Dear colleague,

The mean of the coexisting liquid and vapour densities of a one-component fluid, its coexistence diameter, acquires two singular terms near the critical point when the scaling fields are mixtures of temperature, chemical potential and pressure. I derive both terms from three premises and tie their amplitudes to the two-phase heat capacity. I then work out a model fluid in which both are present and the diameter is nevertheless nearly straight over a decade of reduced temperature.

### Variables and conventions

Let $T$, $P$ and $\mu$ be the temperature, the pressure and the chemical potential per particle, $\rho$ the number density and $s$ the entropy per unit volume. A subscript $c$ marks the critical point. I use the reduced variables

$$t=\frac{T-T_c}{T_c},\qquad m=\frac{\mu-\mu_c}{k_BT_c},\qquad p=\frac{P-P_c}{\rho_ck_BT_c}. \tag{1}$$

The Gibbs–Duhem relation $dP=\rho\,d\mu+s\,dT$ then reads $dp=(\rho/\rho_c)\,dm+(s/\rho_ck_B)\,dt$. At the critical point its two coefficients are $1$ and $\sigma_c=s_c/(\rho_ck_B)$. Subtracting this linear part from the pressure defines a potential $q$ whose derivative is the reduced excess density:

$$q=p-m-\sigma_ct,\qquad x\equiv\left(\frac{\partial q}{\partial m}\right)_t=\frac{\rho}{\rho_c}-1. \tag{2}$$

From your liquid and vapour densities $\rho_l$ and $\rho_g$ I form the shift of the diameter and the half-width of the coexistence curve,

$$D=\frac{\rho_l+\rho_g}{2\rho_c}-1,\qquad W=\frac{\rho_l-\rho_g}{2\rho_c}. \tag{3}$$

I call the diameter rectilinear if $D$ is proportional to $|t|$.

### Premises

**First, the fields are linear mixtures.** The ordering field $h_1$ and the thermal field $h_2$ are linear combinations of $m$, $t$ and $p$. By (2) they are equally linear combinations of $m$, $t$ and $q$. In that form I take the coefficient of $m$ in $h_1$ and that of $t$ in $h_2$ to be nonzero, and scale each to one:

$$h_1=m+at+jq,\qquad h_2=t+bm+kq. \tag{4}$$

Written with the pressure, these are $h_1=(1-j)m+(a-j\sigma_c)t+jp$ and $h_2=(1-k\sigma_c)t+(b-k)m+kp$. Thus $j$ and $k$ measure the mixing of pressure into the two fields, and $b$ is the sum of the coefficients of $m$ and $p$ in the thermal field. By complete scaling I mean that $j$ and $k$ may differ from zero. I also require $c\equiv1-ab>0$.

**Second, the potential is a singular part plus a quadratic background:**

$$q=\Phi(h_1,h_2)+G(m,t),\qquad G=\tfrac12g_1m^2+g_2mt+\tfrac12g_3t^2, \tag{5}$$

with constants $g_1$, $g_2$, $g_3$. Since the fields contain $q$, this is an implicit equation for the pressure.

**Third, the singular part scales and is even in the ordering field:**

$$\Phi=|h_2|^{2-\alpha}f_\pm(X),\qquad X=\frac{h_1}{|h_2|^{2-\alpha-\beta}},\qquad f_\pm(-X)=f_\pm(X), \tag{6}$$

where the subscript is the sign of $h_2$. The function $\Phi$ is continuous, it is smooth away from the half-line $h_1=0$, $h_2\le0$, and its first derivatives tend to zero at the origin. Along that half-line it has a kink: $f_-$ is smooth on each side up to $X=0$, and

$$f_-(X)=Q+U|X|+O(X^2),\qquad Q>0,\quad U>0. \tag{7}$$

The exponents obey

$$\tfrac12<2\beta<1-\alpha<1, \tag{8}$$

which implies $4\beta>1$ and $0<\alpha<\tfrac12$.

The range of validity of what follows is that of these premises: linear fields, a quadratic background and a single symmetric scaling term, with $t<0$ and $|t|$ small.

### The two coexisting densities

Write $\phi_1=\partial\Phi/\partial h_1$ and $\phi_2=\partial\Phi/\partial h_2$, and let subscripts on $G$ denote partial derivatives, so that $G_m=g_1m+g_2t$ and $G_t=g_2m+g_3t$. At fixed $t$, equations (2) and (4) give $\partial h_1/\partial m=1+jx$ and $\partial h_2/\partial m=b+kx$. Differentiating (5) with respect to $m$ by the chain rule therefore yields

$$x=\phi_1(1+jx)+\phi_2(b+kx)+G_m .$$

This is linear in $x$, with the solution

$$x=\frac{\phi_1+b\phi_2+G_m}{1-j\phi_1-k\phi_2}. \tag{9}$$

At the critical point the denominator tends to one and $x$ to zero, as (2) demands. Nearby, the density is continuous wherever $\phi_1$ and $\phi_2$ are. Two different densities at the same $T$, $P$ and $\mu$ must therefore belong to the two sides of the kink.

Near the kink put $h_2=-\tau$ with $\tau>0$. Inserting (7) into (6) gives

$$\Phi=Q\tau^{2-\alpha}+U\tau^{\beta}|h_1|+O(h_1^2).$$

Differentiate, remembering that $\partial/\partial h_2=-\partial/\partial\tau$, and let $h_1$ tend to zero from above or from below:

$$\phi_1=\pm u,\quad u=U\tau^\beta;\qquad \phi_2=-w,\quad w=(2-\alpha)Q\tau^{1-\alpha}. \tag{10}$$

So $\phi_1$ has opposite signs in the two phases, while $\phi_2$ is the same in both. The background term $G_m$ is also the same in both, because the phases share $m$ and $t$. With the abbreviations $y=G_m-bw$ and $z=1+kw$, equation (9) gives

$$x_+=\frac{y+u}{z-ju},\qquad x_-=\frac{y-u}{z+ju}. \tag{11}$$

Over the common denominator $z^2-j^2u^2$, the two numerators are

$$(y\pm u)(z\pm ju)=(yz+ju^2)\pm u(z+jy).$$

Half the sum and half the difference are then

$$D=\frac{yz+ju^2}{z^2-j^2u^2},\qquad W=\frac{u\,(z+jy)}{z^2-j^2u^2}. \tag{12}$$

I take $|t|$ small enough that $z>|j|u$ and $z+jy>0$. Then $W$ is positive, which identifies the side $h_1>0$ as the liquid. No expansion has been made in (12).

### From the thermal field to the temperature

To express (12) through the temperature, we need $\tau$ and $m$ along the coexistence line. Setting $h_1=0$ and $h_2=-\tau$ in (4) and (5) gives

$$m=-at-jq,\qquad \tau=-ct-\kappa q,\qquad q=Q\tau^{2-\alpha}+G(m,t), \tag{13}$$

where $\kappa=k-bj$. Inserting the first two relations into the third leaves one equation for $q(t)$. Because $2-\alpha>1$, its right side, written with $|\tau|$, is continuously differentiable and vanishes at $t=q=0$ together with its first derivatives. The implicit function theorem then gives a unique small solution, and $q/t\to0$.

It follows that $\tau/(-t)\to c$, so the condition $c>0$ places the two-phase region below $T_c$. It also follows that $m=O(|t|)$ and $G=O(t^2)$. The third relation now shows that $q=O(|t|^{2-\alpha})$, and the first two become

$$\tau=c|t|\left[1+O(|t|^{1-\alpha})\right],\qquad m=a|t|+O(|t|^{2-\alpha}). \tag{14}$$

With $B=Uc^\beta$, the ingredients of (12) are therefore

$$\begin{aligned}u&=B|t|^\beta\left[1+O(|t|^{1-\alpha})\right],\\ w&=(2-\alpha)Qc^{1-\alpha}|t|^{1-\alpha}\left[1+O(|t|^{1-\alpha})\right],\\ G_m&=(ag_1-g_2)|t|+O(|t|^{2-\alpha}).\end{aligned} \tag{15}$$

### The singular diameter

Both $y$ and $z-1$ are $O(|t|^{1-\alpha})$, so the numerator of $D$ in (12) is $y+ju^2+O(|t|^{2-2\alpha})$. By (8) this numerator is $O(|t|^{2\beta})$, and the denominator is $1+O(|t|^{2\beta})$. Replacing the denominator by one thus changes $D$ by $O(|t|^{4\beta})$.

The corrections in (15) contribute terms with the exponents $2\beta+1-\alpha$, $2-2\alpha$ and $2-\alpha$. Each of these exceeds $4\beta$, again by (8). Collecting $ju^2-bw+G_m$ gives the result:

$$\boxed{\frac{\rho_l+\rho_g}{2\rho_c}=1+A_{2\beta}|t|^{2\beta}+A_{1-\alpha}|t|^{1-\alpha}+A_1|t|+O(|t|^{4\beta})} \tag{16}$$

with

$$A_{2\beta}=jB^2,\qquad A_{1-\alpha}=-(2-\alpha)\,b\,Qc^{1-\alpha},\qquad A_1=ag_1-g_2. \tag{17}$$

Since $4\beta>1$, the remainder vanishes faster than each term displayed. The same counting applied to the half-width gives $W=B|t|^\beta[1+O(|t|^{2\beta})]$, so $B$ is the amplitude of the coexistence curve that you measure.

Each term in (16) has its own origin.

- **Mixing the chemical potential into the thermal field** puts $b\phi_2$ into the density (9). This quantity is the same in both phases, so it survives the average and gives the $|t|^{1-\alpha}$ term. Without pressure mixing, $j=k=0$, we have $\tau=c|t|$, $m=a|t|$ and $D=y$. Then $D=A_{1-\alpha}|t|^{1-\alpha}+A_1|t|$ with no remainder.
- **Mixing the pressure into the ordering field** makes the density nonlinear in $\phi_1$, through $\phi_1/(1-j\phi_1)=\phi_1+j\phi_1^2+\dots$. The first term cancels between the phases, and the second gives $jB^2|t|^{2\beta}$. For $j\ne0$ this is the leading term of $D$, because $2\beta<1-\alpha$.
- **Mixing the temperature into the ordering field** produces neither singular term by itself: for $b=j=0$ both amplitudes vanish whatever $a$ is. The coefficient $a$ sets the limiting slope $-a$ of the line $m(t)$, and it enters the amplitudes through $c$ and through the background term $A_1$.

### The link to the Yang–Yang anomaly

Consider $N$ particles in a sealed volume $V$, with a mean density $\bar\rho=N/V$ between $\rho_g$ and $\rho_l$. Along the coexistence line $P$ and $\mu$ are functions of $T$, common to both phases. The Gibbs–Duhem relation gives, for each phase $i$, the entropy density $s_i=dP/dT-\rho_i\,d\mu/dT$. Multiplying by the volume of the phase and adding the two gives the total entropy $S=V\,dP/dT-N\,d\mu/dT$. Differentiating at fixed $N$ and $V$ yields the Yang–Yang relation,

$$C_V=VT\frac{d^2P}{dT^2}-NT\frac{d^2\mu}{dT^2}.$$

With primes for derivatives with respect to $t$ along the coexistence line, its reduced form is

$$C\equiv\frac{C_V}{Nk_B}=(1+t)\left[\frac{\rho_c}{\bar\rho}\,p''-m''\right]. \tag{18}$$

A Yang–Yang anomaly is a divergence of $m''$ at the critical point. I measure its strength by $R_\mu$, the limit as $t\to0^-$ of $-m''/(p''-m'')$, which is the share of the heat capacity at $\bar\rho=\rho_c$ carried by the chemical potential.

The first relation of (13) gives $m''=-jq''$, and (2) gives $p''=q''+m''=(1-j)q''$. Hence

$$C=(1+t)\,q''\left[(1-j)\frac{\rho_c}{\bar\rho}+j\right]. \tag{19}$$

It remains to show that $q''$ diverges. Differentiating the third relation of (13) gives $q'=w\tau'+G_mm'+G_t$, where $\tau'=-c-\kappa q'$ and $m'=-a-jq'$. The terms in $q'$ combine with the factor $1+\kappa w+jG_m$, which equals $z+jy$:

$$(z+jy)\,q'=G_t-aG_m-cw. \tag{20}$$

Thus $q'=O(|t|^{1-\alpha})$, and $\tau'$ and $m'$ approach $-c$ and $-a$ with corrections of that order. Differentiating $q'=w\tau'+G_mm'+G_t$ once more, with $\tau''=-\kappa q''$ and $m''=-jq''$, produces the same factor:

$$(z+jy)\,q''=(2-\alpha)(1-\alpha)Q\tau^{-\alpha}\tau'^2+g_1m'^2+2g_2m'+g_3. \tag{21}$$

Inserting (14), we obtain

$$q''=A_C|t|^{-\alpha}+C_0+O(|t|^{1-2\alpha}), \tag{22}$$

with $A_C=(2-\alpha)(1-\alpha)Qc^{2-\alpha}$ and $C_0=g_1a^2-2g_2a+g_3$. The remainder vanishes as $t\to0$ because $\alpha<\tfrac12$.

The two-phase heat capacity at the critical density therefore diverges as $A_C|t|^{-\alpha}$. The curvature $m''=-jq''$ diverges with it if $j\neq0$ and is zero if $j=0$, and $R_\mu=j$. The singular amplitudes (17) can now be written as

$$\boxed{A_{2\beta}=R_\mu B^2,\qquad A_{1-\alpha}=-\frac{b}{c}\,\frac{A_C}{1-\alpha}} \tag{23}$$

Within the premises, the $|t|^{2\beta}$ term and the Yang–Yang anomaly are present or absent together, and $A_{2\beta}$ has the sign of $R_\mu$.

### Consequences for your data

**There are two routes to $j$.** By (19), the heat capacity on a two-phase isotherm is a straight line in $\rho_c/\bar\rho$. Its intercept at $\rho_c/\bar\rho=0$, divided by its value at $\bar\rho=\rho_c$, is $j$, provided $q''\neq0$. The densities give the same number as a limit, since dividing (16) by $W^2$ yields

$$\frac{D}{W^2}=j+\frac{A_{1-\alpha}}{B^2}|t|^{1-\alpha-2\beta}+\frac{A_1}{B^2}|t|^{1-2\beta}+O(|t|^{2\beta}). \tag{24}$$

**The choice of density as the variable matters.** By (3), the diameter in the volume per particle is

$$\frac12\left(\frac{\rho_c}{\rho_l}+\frac{\rho_c}{\rho_g}\right)-1=\frac{W^2-D-D^2}{(1+D)^2-W^2}.$$

Its $|t|^{2\beta}$ amplitude is $(1-j)B^2$, in which $1-j$ is the share of the heat capacity carried by the pressure. The amplitudes in density and in volume add up to $B^2$, so they cannot both vanish.

**Singular terms can imitate a straight line.** A rectilinear diameter has a constant chord slope $D/|t|$. The three terms of (16) give instead

$$L=A_{2\beta}|t|^{2\beta-1}+A_{1-\alpha}|t|^{-\alpha}+A_1, \tag{25}$$

which diverges as $t\to0$ unless both singular amplitudes vanish. Its logarithmic derivative is

$$\frac{dL}{d\ln|t|}=-(1-2\beta)A_{2\beta}|t|^{2\beta-1}-\alpha A_{1-\alpha}|t|^{-\alpha}.$$

If the two amplitudes have opposite signs, this derivative has a single zero, at

$$|t|_*=\left[-\frac{(1-2\beta)A_{2\beta}}{\alpha A_{1-\alpha}}\right]^{1/(1-\alpha-2\beta)}. \tag{26}$$

Around that point the chord slope is constant to first order in $\ln(|t|/|t|_*)$.

### A numerical illustration

Take a model of a simple molecular process gas, of the kind of N₂ or ethane. All its parameters are assumed, so the numbers below are the model's and not those of either gas.

- The assumed exponents are $\alpha$ = 0.11 and $\beta$ = 0.325, which satisfy (8).
- The assumed scaling amplitudes are $U$ = 1.5 and $Q$ = 6.
- The assumed mixing coefficients are $a$ = 1, $b$ = −0.05, $j$ = −0.02 and $k$ = 0.05.
- The assumed background has $g_1$ = 0.5, $g_2$ = 0.4 and $g_3$ = −5.
- The assumed critical temperature is $T_c$ = 200 K.

These give $c$ = 1.05, $B$ = 1.52 and $A_C$ = 11.1. From (17), the diameter amplitudes are $A_{2\beta}$ = −0.0464, $A_{1-\alpha}$ = 0.592 and $A_1$ = 0.100.

The table lists the two singular contributions to the chord slope and the sum $L$ of (25). Its last two columns come from solving (13) numerically and inserting the solution into (12), with no expansion.

| $\lvert t\rvert$ | $A_{2\beta}\lvert t\rvert^{2\beta-1}$ | $A_{1-\alpha}\lvert t\rvert^{-\alpha}$ | $L$ | $D/\lvert t\rvert$ | $D/W^2$ |
|---|---|---|---|---|---|
| 0.01 | -0.233 | 0.983 | 0.850 | 0.842 | 0.0740 |
| 0.003 | -0.355 | 1.122 | 0.867 | 0.865 | 0.0491 |
| 0.001 | -0.521 | 1.266 | 0.845 | 0.844 | 0.0325 |
| 0.0001 | -1.167 | 1.631 | 0.564 | 0.564 | 0.0097 |
| 10⁻⁵ | -2.612 | 2.101 | -0.411 | -0.411 | -0.0031 |
| 10⁻⁶ | -5.848 | 2.707 | -3.041 | -3.041 | -0.0104 |

In every row the three-term slope agrees with the unexpanded one to better than 2 percent. The singular amplitudes have opposite signs, and (26) places the maximum of $L$ at $|t|_*$ = 0.00308. Over the decade from $|t|$ = 0.001 to 0.01, $L$ stays within 1.3 percent of 0.856. The three-term diameter there departs from a straight line through the critical point by at most 1.1 × 10⁻⁴ of $\rho_c$. Yet at $|t|_*$ the magnitude of the $|t|^{2\beta}$ term is 41 percent of the three-term shift.

How can two singular terms add up to a nearly straight diameter? The figure shows their contributions to the chord slope against $|t|$ for the assumed parameters, with $j$ = −0.02 and $b$ = −0.05, together with the sum $L$ of (25) and the unexpanded $D/|t|$, which nearly coincide. Neither contribution is constant, but around $|t|_*$ their variations cancel and leave a plateau, while at smaller $|t|$ the slope falls and changes sign.

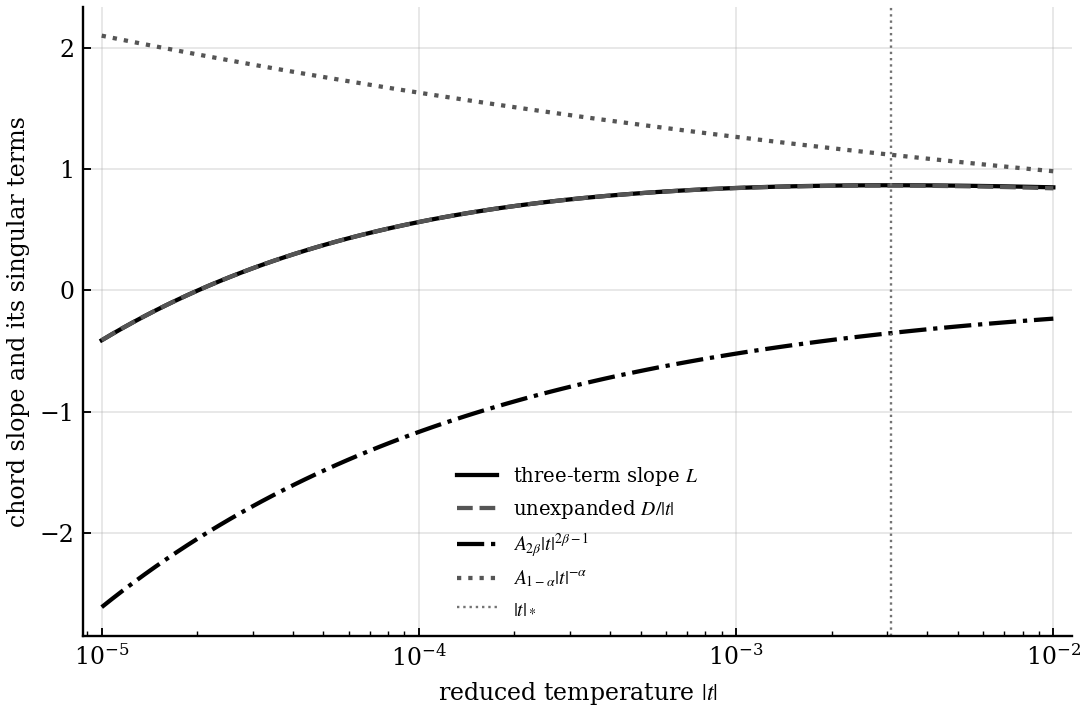

Closer to the critical point the negative leading term takes over. The three-term diameter falls below $\rho_c$ for $|t|$ less than 2.0 × 10⁻⁵, that is, within 4.0 mK of $T_c$, and the depth of this dip is 4.8 × 10⁻⁶ of $\rho_c$. The ratio (24) approaches its limit with the exponent $1-\alpha-2\beta$ = 0.24, and at $|t|$ = 10⁻⁶ it has reached about half of $j$.

At $|t|$ = 0.001, equations (19) and (21) give $C$ = 18.28 at the critical density, of which the pressure contributes 18.64 and the chemical potential -0.37. The heat capacity thus yields $R_\mu$ = −0.02 at a temperature where the model's diameter is nearly rectilinear and $D/W^2$ still has the sign opposite to that of $j$.

With best regards